\section{Herringbone order of planar quadrupoles on a triangular lattice}

\subsection{Model, notation and result}

Consider a CO monolayer commensurate with graphite in the $(\sqrt3\times\sqrt3)R30^\circ$ arrangement. The model places one molecule on each site of a triangular lattice with spacing $L=\sqrt3\,a$. The molecular axes are classical and lie in the surface plane, at angle $\phi_i$ to a fixed lattice row. The energy is
\begin{equation}
H=\varepsilon\sum_{\langle ij\rangle}\cos(2\phi_i+2\phi_j-4\theta_{ij}),\qquad \varepsilon>0,
\label{eq:H}
\end{equation}
where each nearest-neighbour pair counts once and $\theta_{ij}$ is the bond angle. Since $H$ is unchanged by $\phi_i\to\phi_i+\pi$, states are counted as arrangements of axes, without distinguishing the two ends of a molecule. The $N$ sites have periodic boundaries with even periods.

The bond vectors $\boldsymbol\delta_1,\boldsymbol\delta_2,\boldsymbol\delta_3$ have length $L$ and angles $\theta_k=0,\pi/3,2\pi/3$, so $\boldsymbol\delta_2=\boldsymbol\delta_1+\boldsymbol\delta_3$. With $\mathbf n_i=(\cos2\phi_i,\sin2\phi_i)$ and
\begin{equation}
M_k=\begin{pmatrix}\cos4\theta_k&\sin4\theta_k\\ \sin4\theta_k&-\cos4\theta_k\end{pmatrix},
\end{equation}
the energy of a bond along $\boldsymbol\delta_k$ is $\varepsilon\,\mathbf n_i\cdot M_k\mathbf n_j$. The matrices obey
\begin{equation}
M_k^2=1,\qquad M_kM_l+M_lM_k=-1\ (k\neq l),\qquad M_1+M_2+M_3=0 .
\label{eq:algebra}
\end{equation}

Let $s_k(i)=+1$ on the lattice row along $\boldsymbol\delta_k$ through the origin, with the sign alternating from one parallel row to the next. On the four sublattices of the $2\times2$ cell, $(s_1,s_2,s_3)$ takes the values $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. Hence $s_1s_2s_3=1$, and each $s_k$ averages to zero. Let $\mathbf e_k=(-\sin2\theta_k,\cos2\theta_k)$, for which $M_k\mathbf e_k=-\mathbf e_k$, $\mathbf e_k\cdot\mathbf e_l=-\tfrac12$ for $k\ne l$, and $\mathbf e_1+\mathbf e_2+\mathbf e_3=0$. The herringbone patterns are
\begin{equation}
\mathbf h_k(i)=s_k(i)\,\mathbf e_k .
\end{equation}
In $\pm\mathbf h_k$ the axes are parallel along each row $\boldsymbol\delta_k$ and lie alternately at $+\pi/4$ and $-\pi/4$ to it in successive rows.

Mean-field theory here means a product of single-site distributions with averages $\mathbf m_i=\langle\mathbf n_i\rangle$. For given $\mathbf m_i$ the distribution of largest entropy is proportional to $\exp(\mathbf h_i^{\rm f}\cdot\mathbf n_i)$, where $\mathbf h_i^{\rm f}$ is a dimensionless field parallel to $\mathbf m_i$. The free energy relative to the disordered state is
\begin{equation}
\Phi=H[\mathbf m]+k_BT\sum_i\sigma(m_i),\quad
\sigma=hm-\ln I_0(h),\quad m=\frac{I_1(h)}{I_0(h)},
\label{eq:Phi}
\end{equation}
where $H[\mathbf m]$ is the bilinear energy with $\mathbf n_i$ replaced by $\mathbf m_i$, and $h=|\mathbf h^{\rm f}|$. Expanding the modified Bessel functions gives $m=h/2-h^3/16+\dots$, hence $h=2m+m^3+\dots$. Because $d\sigma/dm=h$,
\begin{equation}
\sigma(m)=m^2+\tfrac14m^4+O(m^6).
\label{eq:sigma}
\end{equation}

The result has four parts. The coupling matrix has lowest eigenvalue $-4\varepsilon$, attained at the three $M$ points. The ground states are the six patterns $\pm\mathbf h_k$, with energy $-2\varepsilon$ per molecule. The mean-field transition is at $k_BT_c=2\varepsilon$. The order parameter has three components, with cubic anisotropy and no cubic invariant.

\subsection{First derivation: Fourier modes}

\paragraph{Spectrum.} Write $\mathbf n_i=N^{-1/2}\sum_{\mathbf q}\mathbf n_{\mathbf q}e^{i\mathbf q\cdot\mathbf r_i}$ and $c_k=\cos(\mathbf q\cdot\boldsymbol\delta_k)$. Then
\begin{equation}
H=\tfrac12\sum_{\mathbf q}\mathbf n_{\mathbf q}^\dagger J(\mathbf q)\mathbf n_{\mathbf q},\qquad
J(\mathbf q)=2\varepsilon\sum_kc_kM_k .
\end{equation}
The matrix $J$ is traceless, and \eqref{eq:algebra} gives $J^2=4\varepsilon^2g$ with
\begin{equation}
g=\sum_kc_k^2-\sum_{k<l}c_kc_l=\tfrac12\sum_{k<l}(c_k-c_l)^2 .
\end{equation}
The eigenvalues are therefore $\pm2\varepsilon\sqrt g$.

Let $c_>$, $c_0$ and $c_<$ be the largest, middle and smallest of the $c_k$. Since $(c_>-c_0)^2+(c_0-c_<)^2\le(c_>-c_<)^2$, it follows that $g\le(c_>-c_<)^2\le4$. Equality requires every $c_k=\pm1$, with both signs present. The relation $\boldsymbol\delta_2=\boldsymbol\delta_1+\boldsymbol\delta_3$ then makes $c_1c_2c_3=1$, so one cosine is $+1$ and two are $-1$. This selects the three $M$ points $\mathbf Q_k$, where $c_k=1$ and $\cos(\mathbf Q_k\cdot\mathbf r_i)=s_k(i)$. There
\begin{equation}
J(\mathbf Q_k)=2\varepsilon(M_k-M_l-M_m)=4\varepsilon M_k ,
\end{equation}
with $k,l,m$ all different. Its lowest eigenvalue is $-4\varepsilon$, with eigenvector $\mathbf e_k$.

\paragraph{Ground states.} Since $\sum_{\mathbf q}|\mathbf n_{\mathbf q}|^2=N$, the spectrum gives $H\ge-2\varepsilon N$. Equality requires $\mathbf n_i=\sum_k\eta_k\mathbf h_k(i)$ with real $\eta_k$. The squared length is
\begin{equation}
|\mathbf n_i|^2=\sum_k\eta_k^2-(s_3\eta_1\eta_2+s_1\eta_2\eta_3+s_2\eta_3\eta_1).
\label{eq:length}
\end{equation}
It must equal 1 on all four sublattices. Multiplying by each $s_k$ in turn and averaging gives $\eta_1\eta_2=\eta_2\eta_3=\eta_3\eta_1=0$. One amplitude is thus $\pm1$ and the others vanish, which leaves the six states $\pm\mathbf h_k$.

\paragraph{Transition.} Stationarity of \eqref{eq:Phi}, linearised with $h=2m$, reads
\begin{equation}
\left[J(\mathbf q)+2k_BT\right]\mathbf m_{\mathbf q}=0 .
\end{equation}
On cooling, a nonzero solution first appears when $2k_BT=4\varepsilon$, that is, at $k_BT_c=2\varepsilon$. The unstable modes are the three $\mathbf h_k$.

\paragraph{Landau function.} Insert $\mathbf m_i=\sum_k\eta_k\mathbf h_k(i)$ and let $\rho^2=\sum_k\eta_k^2$. By \eqref{eq:length}, with $\mathbf m_i$ in place of $\mathbf n_i$, the sublattice averages are $\overline{m^2}=\rho^2$ and $\overline{m^4}=\rho^4+\sum_{k<l}\eta_k^2\eta_l^2$. Therefore
\begin{equation}
\frac{\Phi}{N}=(k_BT-2\varepsilon)\rho^2+\frac{k_BT}{4}\Bigl(\rho^4+\sum_{k<l}\eta_k^2\eta_l^2\Bigr)+O(\rho^6).
\label{eq:Landau}
\end{equation}
No cubic term occurs because $\sigma$ is even in $m$. Other modes of the $2\times2$ cell couple linearly to cubic products of the $\eta_k$ and have positive quadratic coefficients near $T_c$, so eliminating them changes $\Phi$ from sixth order on. At fixed $\rho$ the anisotropy is least on the axes of $\eta$ space. Just below $T_c$ there are six minima, with one nonzero amplitude and, to leading order,
\begin{equation}
\rho^2=\frac{2(2\varepsilon-k_BT)}{k_BT}.
\label{eq:rho}
\end{equation}

The leading-order $\rho^2$ of \eqref{eq:rho} rises faster on cooling than the full mean-field value, and below $T=\tfrac23T_c$ it exceeds the limit $\rho^2=1$ of complete order. Both are plotted against $T/T_c$ for a single herringbone pattern, where the full value solves $\rho=I_1(h)/I_0(h)$ with $h=4\varepsilon\rho/k_BT$. The two curves merge as $T$ approaches $T_c$, where $\rho^2$ goes continuously to zero.

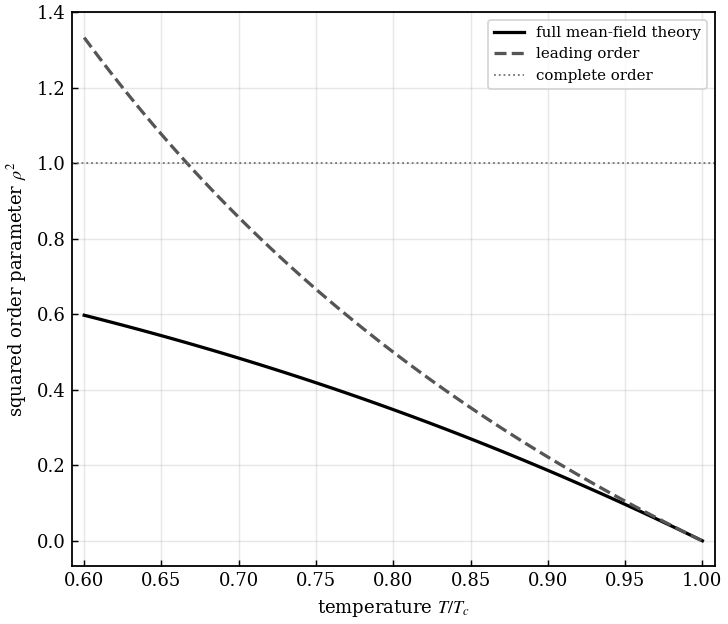

\subsection{Second derivation: squares in real space and symmetry}

\paragraph{Energy bound.} Let $\tau_k$ shift a field, $(\tau_k\mathbf n)_i=\mathbf n_{i+\boldsymbol\delta_k}$, and set $C_k=\tfrac12(\tau_k+\tau_k^{-1})$. The energy is $H=\varepsilon\sum_i\mathbf n_i\cdot(G\mathbf n)_i$ with $G=\sum_kC_kM_k$; the coupling matrix is $2\varepsilon G$. The shifts commute with one another and with the $M_k$, so \eqref{eq:algebra} gives $G^2=\sum_kC_k^2-\sum_{k<l}C_kC_l$. Two identities follow by expansion:
\begin{align}
2+G&=\tfrac14\left[(2+G)^2+(4-G^2)\right],\\
4-G^2&=\sum_k(1-C_k^2)+\tfrac12\prod_k(1+C_k)+\tfrac12\prod_k(1-C_k).
\end{align}
Furthermore, $1-C_k^2=\tfrac14(\tau_k-\tau_k^{-1})^{\mathsf T}(\tau_k-\tau_k^{-1})$ and $1\pm C_k=\tfrac12(1\pm\tau_k)^{\mathsf T}(1\pm\tau_k)$. With $P_\pm=\prod_k(1\pm\tau_k)$, every real field satisfies
\begin{align}
\sum_i\mathbf n_i\cdot((2+G)\mathbf n)_i=\tfrac14\sum_i\Bigl[&|((2+G)\mathbf n)_i|^2+\tfrac14\sum_k|\mathbf n_{i+\boldsymbol\delta_k}-\mathbf n_{i-\boldsymbol\delta_k}|^2\nonumber\\
&+\tfrac1{16}|(P_+\mathbf n)_i|^2+\tfrac1{16}|(P_-\mathbf n)_i|^2\Bigr]\ge0 .
\label{eq:squares}
\end{align}
Hence $2\varepsilon G\ge-4\varepsilon$, and $H\ge-2\varepsilon N$ for unit vectors.

\paragraph{Equality.} The differences in \eqref{eq:squares} vanish if the field has period two along every row, so it is fixed by four sublattice vectors. Then $\tau_k^2=1$ and $P_+=2(1+\tau_1+\tau_2+\tau_3)$, so the four vectors sum to zero. Such a field is a sum of terms $s_k\mathbf v_k$, which are waves at the $M$ points. Since $G(s_k\mathbf v_k)=2s_kM_k\mathbf v_k$, the condition $(2+G)\mathbf n=0$ requires $\mathbf v_k\parallel\mathbf e_k$. The eigenvalue $-4\varepsilon$ therefore belongs to the three patterns $\mathbf h_k$.

For unit vectors, four planar vectors with zero sum form two antiparallel pairs. By lattice rotation, let $\boldsymbol\delta_1$ join the members of each pair. The vectors at $0,\boldsymbol\delta_1,\boldsymbol\delta_2,\boldsymbol\delta_3$ have angles $\alpha,\alpha+\pi,\beta,\beta+\pi$. Each pair of sublattices shares two bonds per cell, so the energy of four molecules is
\begin{align}
E_4&=2\varepsilon\left[-\cos2\alpha-\cos2\beta+2\cos(\alpha+\beta-\tfrac{4\pi}3)-2\cos(\alpha+\beta-\tfrac{2\pi}3)\right]\nonumber\\
&=-4\varepsilon\left[\cos(\alpha+\beta)\cos(\alpha-\beta)+\sqrt3\sin(\alpha+\beta)\right]\ge-8\varepsilon .
\label{eq:E4}
\end{align}
Equality holds for $\alpha=\beta=\pi/6$ or $7\pi/6$, and for $(\alpha,\beta)=(5\pi/6,-\pi/6)$ or $(-\pi/6,5\pi/6)$. In these four states the vectors are parallel along one direction and antiparallel along two. Three choices of the antiparallel direction give twelve descriptions, each state being described twice. Six ground states remain, with energy $-2\varepsilon$ per molecule.

\paragraph{Transition.} The power series
\begin{equation}
I_0(h)=\sum_{r\ge0}\frac{(h/2)^{2r}}{(r!)^2},\qquad I_1(h)=\frac h2\sum_{r\ge0}\frac{(h/2)^{2r}}{r!\,(r+1)!}
\end{equation}
show that $m<h/2$ for $h>0$. Integrating $d\sigma/dm=h>2m$ yields $\sigma(m)>m^2$ for $m>0$. The bound \eqref{eq:squares} holds for vectors of any length, so
\begin{equation}
\Phi\ge(k_BT-2\varepsilon)\sum_im_i^2 ,
\end{equation}
with strict inequality unless all $m_i=0$. For $k_BT\ge2\varepsilon$ the disordered state is the sole minimum. For $k_BT<2\varepsilon$ the trial field $\rho\,\mathbf h_k$ with small $\rho$ gives $\Phi<0$. Hence $k_BT_c=2\varepsilon$.

\paragraph{Order parameter from symmetry.} Take $\mathbf m=\sum_k\eta_k\mathbf h_k$. A translation by $\boldsymbol\delta_k$ preserves $\eta_k$ and reverses the other two amplitudes. Allowed monomials therefore have three exponents of equal parity, and the sole cubic candidate is $\eta_1\eta_2\eta_3$. Reflection in the row $\boldsymbol\delta_1$ maps $(\eta_1,\eta_2,\eta_3)$ to $(-\eta_1,-\eta_3,-\eta_2)$ and reverses this product, which excludes it. Rotation by $\pi/3$ permutes the amplitudes cyclically. Up to fourth order,
\begin{equation}
\Phi/N=A\rho^2+B\rho^4+C\sum_{k<l}\eta_k^2\eta_l^2 .
\end{equation}
Two directions fix the coefficients. Along $(1,0,0)$ every site has $m=\rho$, so \eqref{eq:sigma} gives $A=k_BT-2\varepsilon$ and $B=k_BT/4$. Along $(1,1,1)$ one sublattice has $m=0$ and three have $m=2\rho/\sqrt3$. Then $\overline{m^4}=\tfrac43\rho^4$, so $B+C/3=k_BT/3$ and $C=k_BT/4$. This is \eqref{eq:Landau}, with $C>0$ favouring the six axial states.

\subsection{Values for the model adlayer}

With the graphite lattice constant $a=2.461$~\AA\ at 300 K (compiled value, Wikipedia), the molecular spacing is $L=4.26$~\AA. The rectangular herringbone cell measures 4.26~\AA\ by 7.38~\AA\ and holds two molecules. The $M$ points lie at $|\mathbf Q_k|=2\pi/(\sqrt3L)=0.851$~\AA$^{-1}$. For an assumed coupling $\varepsilon=1.2$ meV, the model has ground-state energy $-2.40$ meV per molecule and mean-field transition temperature $T_c=27.9$ K.

\subsection{What each route assumes}

Both routes assume classical planar axes, the nearest-neighbour coupling \eqref{eq:H} with $\varepsilon>0$, and periods that fit the $2\times2$ cell. The energy bound and the sixfold degeneracy need no mean-field assumption. The transition temperature and the Landau coefficients rest on the product distribution in \eqref{eq:Phi}.

The first route uses translation invariance to diagonalise the coupling, then imposes unit length on the lowest modes. It finds $T_c$ as a linear instability, which assumes that no discontinuous transition occurs at a higher temperature. It obtains the absence of a cubic term from the evenness of $\sigma$.

The second route uses commuting shifts and the algebra \eqref{eq:algebra} to write the energy as a sum of squares. Its bound on $\Phi$ covers order of any amplitude and so excludes an earlier discontinuous transition within mean-field theory. It excludes the cubic invariant through the mirror symmetry of the lattice and of $H$.